\section*{Finite dopant evaporation from a substrate buried by epitaxial growth}

\subsection*{Statement}

A doped substrate that is overgrown at a constant rate releases a finite amount of dopant to the gas, however long the growth lasts. Let $t$ be the time since the start of growth, $z\ge 0$ the depth below the moving surface and $C(z,t)$ the dopant concentration. The premises are as follows.
\begin{enumerate}
\item The solid is a continuum that fills a half-space. At $t=0$ the concentration has the uniform value $C_s$.
\item The plane surface advances at a constant speed $v>0$ and stores no dopant.
\item The dopant obeys Fick's law with a constant diffusivity $D$, the same in the substrate and in the grown layer.
\item Dopant leaves the surface at the rate $hC(0,t)$ per unit area. The evaporation coefficient $h>0$ is a constant with the dimension of a speed.
\item The gas delivers no dopant: the growth is undoped, and nothing that has evaporated is re-incorporated.
\end{enumerate}
The evaporated dose, the number of atoms lost per unit area during unlimited growth, is then
\begin{equation}
Q_{\mathrm{ev}}=\int_0^\infty hC(0,t)\,dt=\frac{hC_sD}{v(v+h)}=C_s\,\ell\,\theta ,
\label{eq:main}
\end{equation}
where the escape depth $\ell$ and the escape fraction $\theta$ are
\begin{equation}
\ell=\frac{D}{v},\qquad \theta=\frac{h}{v+h}.
\label{eq:def}
\end{equation}
If the uniform initial state is replaced by a bounded profile $C_i(z)\ge0$, the dose becomes
\begin{equation}
Q=\int_0^\infty P(z)\,C_i(z)\,dz,\qquad P(z)=\theta\,e^{-z/\ell}.
\label{eq:weight}
\end{equation}
Thus $P(z)$ is the fraction of the atoms starting at depth $z$ that evaporate. For the uniform substrate, the dose $Q(d)$ lost by the time the layer has the thickness $d=vt$ satisfies
\begin{equation}
0\le 1-\frac{Q(d)}{Q_{\mathrm{ev}}}\le 2e^{-d/(4\ell)} .
\label{eq:bound}
\end{equation}
Small changes of the parameters change the dose according to
\begin{equation}
d\ln Q_{\mathrm{ev}}=d\ln C_s+d\ln D+(1-\theta)\,d\ln h-(2-\theta)\,d\ln v .
\label{eq:resp}
\end{equation}

\subsection*{Question and answer}

Phosphorus-doped silicon is capped with undoped silicon at 50 nm/min and 950~$^\circ$C (1223 K). It is represented by a model with the assumed values $C_s={}$10¹⁹ cm$^{-3}$, $D={}$10⁻¹⁴ cm$^2$/s and $h={}$10 nm/min, and all numerical results below belong to this model. In this reference state $\ell={}$1.20 nm, $\theta={}$0.167 and $Q_{\mathrm{ev}}={}$2.00 × 10¹¹ cm$^{-2}$.

\emph{In which direction, and by what factor, does the evaporated dose move when one condition is changed?} The table gives the answers as multiples of the reference dose. The temperature rows use activation energies that are assumed in case 4.

\begin{center}
\begin{tabular}{clll}
\hline
Case & Change & Dose & Factor\\
\hline
1 & growth rate doubled & falls & 0.273\\
1 & growth rate halved & rises & 3.43\\
2 & $h$ doubled & rises & 1.71\\
2 & $h$ raised tenfold & rises & 4\\
3 & $D$ or $C_s$ doubled & rises & 2\\
4 & 50 K hotter, $v$ fixed & rises & 7.44\\
4 & 50 K hotter, $v$ activated & rises & 2.04\\
5 & count ended at a cap of 5 nm & falls & 0.882\\
6 & undoped buffer of 3 nm & falls & 0.0821\\
7 & bake of 60 s, loss during growth & falls & 0.428\\
7 & bake of 60 s, total loss & rises & 24.9\\
\hline
\end{tabular}
\end{center}

\subsection*{Proof}

\paragraph{Transport problem.} Seen from the surface, the crystal moves toward larger $z$ at the speed $v$. The dopant flux in that direction is therefore $J=vC-D\,\partial_zC$. Conservation of atoms requires $\partial_tC=-\partial_zJ$ in the solid, and premises 2, 4 and 5 require $J(0,t)=-hC(0,t)$ at the surface. Hence $C$ is the bounded solution of
\begin{equation}
\partial_tC=D\,\partial_z^2C-v\,\partial_zC,\qquad
D\,\partial_zC\big|_{z=0}=(v+h)\,C(0,t).
\label{eq:pde}
\end{equation}
The boundary condition contains $v$ as well as $h$ because the newly added, undoped material has to receive its dopant by diffusion from below.

\paragraph{A weighted balance.} Define the weighted content
\begin{equation}
M(t)=\int_0^\infty e^{-z/\ell}\,C(z,t)\,dz .
\label{eq:M}
\end{equation}
Since $1/\ell=v/D$, the weight turns the right side of the differential equation into a derivative:
\begin{equation}
e^{-z/\ell}\left(D\,\partial_z^2C-v\,\partial_zC\right)=D\,\partial_z\!\left(e^{-z/\ell}\,\partial_zC\right).
\end{equation}
Integration over $z$ leaves the term at the surface, and the boundary condition gives $dM/dt=-(v+h)\,C(0,t)$. The evaporation rate $hC(0,t)$ is consequently $-\theta\,dM/dt$ at every instant, so that
\begin{equation}
\int_0^t hC(0,t')\,dt'=\theta\,\bigl[M(0)-M(t)\bigr].
\label{eq:balance}
\end{equation}

\paragraph{Decay of the weighted content.} Introduce the reduced time $\tau=v^2t/D=d/\ell$ and write $C=u\,e^{z/(2\ell)-\tau/4}$. Equation~\eqref{eq:pde} becomes
\begin{equation}
\partial_tu=D\,\partial_z^2u,\qquad D\,\partial_zu\big|_{z=0}=\left(h+\tfrac12v\right)u(0,t).
\end{equation}
This is the diffusion equation with an absorbing surface. The initial value of $u$ lies between zero and the upper bound $C_{\max}$ of $C_i$, and by the maximum principle $u$ stays in that range. Inserting this in Eq.~\eqref{eq:M} gives
\begin{equation}
0\le M(t)\le 2\ell\,C_{\max}\,e^{-\tau/4}.
\label{eq:decay}
\end{equation}
Thus $M$ tends to zero, and Eq.~\eqref{eq:balance} tends to $\theta M(0)$, which is Eq.~\eqref{eq:weight}. For the uniform substrate $M(0)=C_s\ell$, which proves Eq.~\eqref{eq:main}. The part of the dose still to be lost is $M(t)/M(0)$, so Eq.~\eqref{eq:decay} with $C_{\max}=C_s$ proves Eq.~\eqref{eq:bound}.

\paragraph{Time course.} Put $\eta=h/v$ and $b=1+2\eta$. Take the Laplace transform with respect to $\tau$, with variable $p$, and let $w=\sqrt{1+4p}$. For the uniform substrate the bounded solution of Eq.~\eqref{eq:pde} has the transform
\begin{equation}
\frac{\hat C(z,p)}{C_s}=\frac1p\left[1-\frac{1+b}{w+b}\,e^{-(w-1)z/(2\ell)}\right].
\end{equation}
Because $p=(w^2-1)/4$, the reduced surface concentration $c(\tau)=C(0,t)/C_s$ has the transform
\begin{equation}
\hat c(p)=\frac{4}{(w+1)(w+b)}=\frac{2}{\eta}\left[\frac1{w+1}-\frac1{w+b}\right].
\label{eq:chat}
\end{equation}
Its value $\hat c(0)=1/(1+\eta)$, multiplied by $hC_sD/v^2$, gives Eq.~\eqref{eq:main} a second time. Define $g(y)=e^{y^2}\operatorname{erfc}y$. The inverse transform of $1/(\sqrt p+\gamma)$ is $(\pi\tau)^{-1/2}-\gamma\,g(\gamma\sqrt\tau)$, and with the shift $p\to p+\tfrac14$ this yields
\begin{equation}
c(\tau)=\frac{e^{-\tau/4}}{2\eta}\left[b\,g\!\left(\tfrac12b\sqrt\tau\right)-g\!\left(\tfrac12\sqrt\tau\right)\right].
\label{eq:ct}
\end{equation}
The mean time at which the evaporating atoms leave follows from the slope of Eq.~\eqref{eq:chat} at $p=0$:
\begin{equation}
\bar t=-\frac{D}{v^2}\,\frac{d\ln\hat c}{dp}\bigg|_{p=0}=(2-\theta)\,\frac{D}{v^2}.
\label{eq:mean}
\end{equation}
In the reference state $\bar t={}$2.64 s, and in that time the layer grows by 2.20 nm.

\paragraph{Response rule.} The logarithmic differential of Eq.~\eqref{eq:main}, together with $d\ln(v+h)=\theta\,d\ln h+(1-\theta)\,d\ln v$, gives Eq.~\eqref{eq:resp}. Applying that equation to a finite change, with $\theta$ held at its reference value, defines the \emph{tangent estimate}. Let the logarithms of all four parameters vary linearly with a variable $\lambda$, those of $h$ and $v$ with slopes $\alpha_h$ and $\alpha_v$. Then $d\theta/d\lambda=\theta(1-\theta)(\alpha_h-\alpha_v)$, and
\begin{equation}
\frac{d^2\ln Q_{\mathrm{ev}}}{d\lambda^2}=-\theta(1-\theta)(\alpha_h-\alpha_v)^2\le0 .
\label{eq:concave}
\end{equation}
A concave curve does not rise above its tangent, so the tangent estimate is an upper bound on the changed dose.

\subsection*{The changes, one at a time}

A prime marks the value after a change. Unprimed quantities keep their reference values.

\subsubsection*{1. Growth rate}

\emph{Reasoning.} An atom diffuses a distance of order $\sqrt{Dt}$ while the surface recedes by $vt$. The two distances are equal at the time $D/v^2$, when both equal $\ell$. Faster growth therefore acts twice. It thins the zone from which atoms can escape in proportion to $1/v$, and it lowers the escape fraction $h/(v+h)$, though less than in proportion to $1/v$. Doubling $v$ must multiply the dose by a factor between $\tfrac14$ and $\tfrac12$. The exponent of $v$ in Eq.~\eqref{eq:resp} is $-$1.83, which places the factor nearer to $\tfrac14$. The tangent estimate is 0.281 for a doubled rate and 3.56 for a halved rate.

\emph{Calculation.} For $v'=kv$, Eq.~\eqref{eq:main} gives
\begin{equation}
\frac{Q'_{\mathrm{ev}}}{Q_{\mathrm{ev}}}=\frac{v+h}{k\,(kv+h)} .
\end{equation}
At 100 nm/min the factor is 0.273 and the dose is 5.45 × 10¹⁰ cm$^{-2}$. At 25 nm/min the factor is 3.43 and the dose is 6.86 × 10¹¹ cm$^{-2}$. Both factors lie below their tangent estimates, as Eq.~\eqref{eq:concave} requires.

The dose falls as $1/v$ in slow growth and as $1/v^2$ in fast growth, and the two limits cross at $v=h$, where the dose is half of either. The figure shows Eq.~\eqref{eq:main} and these limits against the growth rate, with $C_s={}$10¹⁹ cm$^{-3}$, $D={}$10⁻¹⁴ cm$^2$/s and $h={}$10 nm/min held fixed. The reference rate of 50 nm/min lies on the fast side of the bend, where the slope on the logarithmic axes is already $-$1.83.

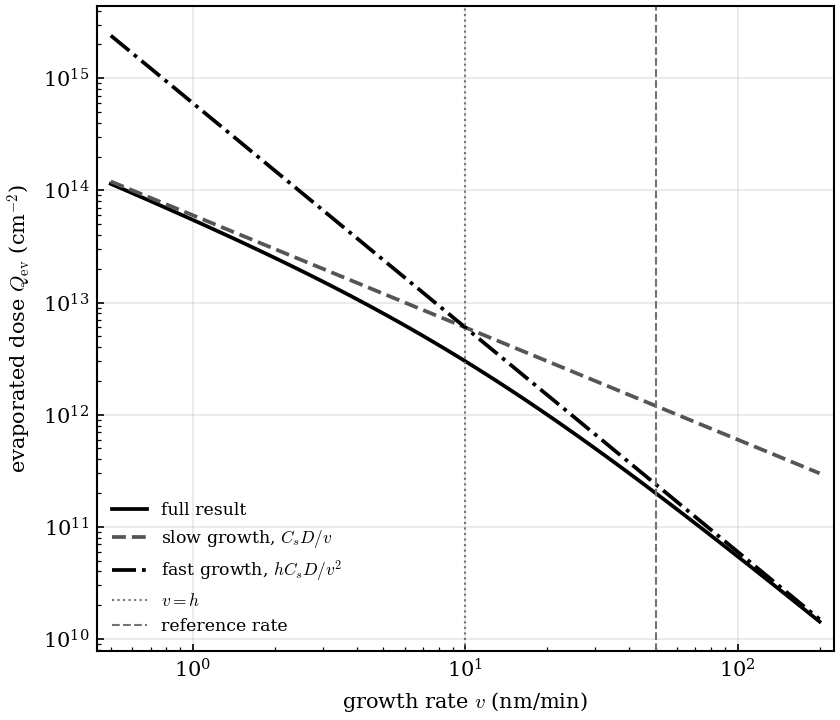

\subsubsection*{2. Evaporation coefficient}

\emph{Reasoning.} A larger $h$ leaves the escape depth unchanged and raises the escape fraction, so the dose rises. It rises less than in proportion to $h$, because stronger evaporation drains the surface concentration that feeds it. Since $\theta<1$, the dose stays below the ceiling $C_s\ell={}$1.20 × 10¹² cm$^{-2}$, which is $1/\theta={}$6 times the reference dose. For a doubling, the tangent estimate is $2^{1-\theta}={}$1.78. For a tenfold increase it is 6.81, which exceeds the ceiling, so the ceiling is then the sharper bound.

\emph{Calculation.} For $h'=kh$,
\begin{equation}
\frac{Q'_{\mathrm{ev}}}{Q_{\mathrm{ev}}}=\frac{k\,(v+h)}{v+kh}.
\end{equation}
The factor is 1.71 for $k=2$ and 4 for $k=10$. The tenfold increase takes the escape fraction to 0.667 and the exponent of $h$ in Eq.~\eqref{eq:resp} from 0.833 down to 0.333. In the limit $h/v\to\infty$ the dose tends to $C_sD/v$ and no longer depends on $h$.

\subsubsection*{3. Diffusivity and substrate doping}

\emph{Reasoning.} At a fixed time the diffusion length grows as $\sqrt D$. The time available for escape, $D/v^2$, is not fixed, however: it grows in proportion to $D$ and supplies a second factor $\sqrt D$. The escape fraction does not contain $D$, so doubling $D$ doubles the dose. Doubling $C_s$ also doubles it, because Eq.~\eqref{eq:pde} is linear and homogeneous in $C$.

\emph{Calculation.} Either change gives 4.00 × 10¹¹ cm$^{-2}$ by Eq.~\eqref{eq:main}, but the two differ in their time course. The function $c(\tau)$ in Eq.~\eqref{eq:ct} contains neither $D$ nor $C_s$. With $D$ doubled, the initial flux $hC_s$ stays at 1.67 × 10¹¹ cm$^{-2}$\,s$^{-1}$ and the mean time lengthens from 2.64 s to 5.28 s. With $C_s$ doubled, the flux is twice as large at every instant and the mean time is unchanged.

\subsubsection*{4. Temperature}

Let $D$, $h$ and $v$ follow Arrhenius laws with activation energies $E_D$, $E_h$ and $E_v$. The assumed values are $E_D={}$3.5 eV and $E_h={}$2.5 eV. Two conditions of growth are compared: a rate held fixed, $E_v=0$, and an activated rate with the assumed value $E_v={}$2 eV. The temperature, constant during each run, is raised from $T$ to $T'$ by 50 K. With $k_B$ the Boltzmann constant, each parameter $X$ is multiplied by
\begin{equation}
f_X=e^{E_X\Delta},\qquad \Delta=\frac1{k_BT}-\frac1{k_BT'} .
\end{equation}
Here $\Delta={}$0.373 eV$^{-1}$, so that $f_D={}$3.68 and $f_h={}$2.54, and for the activated rate $f_v={}$2.11.

\emph{Reasoning.} At fixed $v$, heating deepens the escape zone by $f_D$ and raises the escape fraction by less than $f_h$. The dose must rise by a factor between 3.68 and 9.35. An activated growth rate opposes this rise, since it buries the substrate sooner. Equation~\eqref{eq:resp} combines the three effects into an apparent activation energy of the dose,
\begin{equation}
E_Q=E_D+(1-\theta)E_h-(2-\theta)E_v .
\end{equation}
It equals 5.58 eV at fixed rate and 1.92 eV at activated rate. Both values are positive, and the tangent estimates $e^{E_Q\Delta}$ are 8.01 and 2.042. The response to a small temperature rise would change sign if $E_v$ exceeded $[E_D+(1-\theta)E_h]/(2-\theta)={}$3.05 eV.

\emph{Calculation.} Equation~\eqref{eq:main} gives
\begin{equation}
\frac{Q'_{\mathrm{ev}}}{Q_{\mathrm{ev}}}=\frac{f_Df_h\,(v+h)}{f_v\,(f_vv+f_hh)} .
\end{equation}
The factor is 7.44 at fixed rate and 2.037 at activated rate. The growth rate $v_c$ that cancels the effect of the heating solves $v_c(v_c+f_hh)=f_Df_h\,v(v+h)$. The positive root is
\begin{equation}
v_c=\tfrac12\left[\sqrt{f_h^2h^2+4f_Df_h\,v(v+h)}-f_hh\right],
\end{equation}
or 155 nm/min. The activated rate reaches 105 nm/min and falls short of it, in agreement with the rise of the dose.

\subsubsection*{5. Cap thickness}

\emph{Reasoning.} Let growth, and the count of evaporated atoms, end at a thickness $d$. The flux is positive, so the dose is smaller than $Q_{\mathrm{ev}}$. The missing fraction consists of atoms that would have left later than $d/v$. That fraction multiplied by $d/v$ cannot exceed the mean time $\bar t$, so it is at most $v\bar t/d$. A cap of 5 nm must therefore already have released at least 56\% of the full dose.

\emph{Calculation.} Integration of the surface flux gives
\begin{equation}
\frac{Q(d)}{Q_{\mathrm{ev}}}=(1+\eta)\int_0^{d/\ell}c(\tau)\,d\tau ,
\end{equation}
with $c$ from Eq.~\eqref{eq:ct}. For the cap of 5 nm the upper limit is 4.17, and quadrature gives 88.2\%. For a cap of 50 nm, Eq.~\eqref{eq:bound} limits the missing fraction to 6.0 × 10⁻⁵. Doubling that cap, or thickening it by any amount, adds no more than this fraction of $Q_{\mathrm{ev}}$.

\subsubsection*{6. An undoped buffer}

Let an undoped layer of thickness $a={}$3 nm, with an abrupt interface, cover the substrate at $t=0$.

\emph{Reasoning.} Every dopant atom now starts deeper by $a$. By Eq.~\eqref{eq:weight} its chance of escape halves with each added depth $\ell\ln2={}$0.832 nm. The buffer is between three and four such depths thick, so the dose falls to between $\tfrac1{16}$ and $\tfrac18$ of the reference value.

\emph{Calculation.} With $C_i=0$ for $z<a$ and $C_i=C_s$ beyond,
\begin{equation}
Q'=\theta C_s\int_a^\infty e^{-z/\ell}\,dz=Q_{\mathrm{ev}}\,e^{-av/D}.
\end{equation}
The factor is 0.0821 and the dose is 1.64 × 10¹⁰ cm$^{-2}$. Because $v$ stands in the exponential, the buffer also steepens the response to the growth rate: $d\ln Q'/d\ln v=-(2-\theta+a/\ell)$, which is $-$4.33 here.

\subsubsection*{7. A bake before growth}

Let the bare substrate be held for a time $t_b={}$60 s before growth starts, with the same $D$ and $h$.

\emph{Reasoning.} The bake removes a dose $Q_b$ from a zone whose depth is of order $\sqrt{Dt_b}={}$7.75 nm. This length exceeds $\ell$, so the depletion spans the escape zone and the loss during the subsequent growth falls. Of the atoms removed by the bake, however, at most the fraction $\theta$ would have escaped without it. The loss during growth therefore falls by at most $\theta Q_b$, and the total loss rises by an amount between $(1-\theta)Q_b$ and $Q_b$.

\emph{Calculation.} During the bake Eq.~\eqref{eq:pde} holds with $v=0$. Its Laplace transform with respect to the bake time, with variable $s$ and $\sigma=\sqrt{Ds}$, has the solution
\begin{equation}
\tilde C(z,s)=\frac{C_s}{s}\left[1-\frac{h}{h+\sigma}\,e^{-\sigma z/D}\right].
\label{eq:bake}
\end{equation}
The inverse transform of $\gamma/[s(\gamma+\sigma)]$ is $1-g(\gamma\sqrt{t/D})$, so the surface concentration is $C_s\,g(h\sqrt{t/D})$. Put $y_h=h\sqrt{t_b/D}$ and $y_v=v\sqrt{t_b/D}$, where $v$ is the rate of the later growth. Integration of the flux with the help of $dg/dy=2yg-2/\sqrt\pi$ gives
\begin{equation}
Q_b=\frac{C_sD}{h}\left[g(y_h)-1+\frac{2y_h}{\sqrt\pi}\right].
\label{eq:Qb}
\end{equation}
The baked profile is the initial profile in Eq.~\eqref{eq:weight}. Weighting Eq.~\eqref{eq:bake} with $P(z)$ gives the transform of the dose $Q_g$ lost during growth:
\begin{equation}
\tilde Q_g=\frac{Q_{\mathrm{ev}}}{s}\left[1-\frac{hv}{(h+\sigma)(v+\sigma)}\right].
\end{equation}
For $v\ne h$, partial fractions and the same inverse transform yield
\begin{equation}
\frac{Q_g}{Q_{\mathrm{ev}}}=\frac{v\,g(y_h)-h\,g(y_v)}{v-h}.
\end{equation}
With $y_h={}$1.29 and $y_v={}$6.45, the loss during growth drops to 0.428 of its reference value, while the bake itself releases $Q_b={}$4.90 × 10¹² cm$^{-2}$. The total is 24.9 times the reference dose, inside the predicted interval from 21.4 to 25.5. By Eq.~\eqref{eq:Qb}, $Q_b$ grows without limit, asymptotically as $\sqrt{t_b}$, whereas $Q_g$ stays below $Q_{\mathrm{ev}}$ for every $t_b>0$.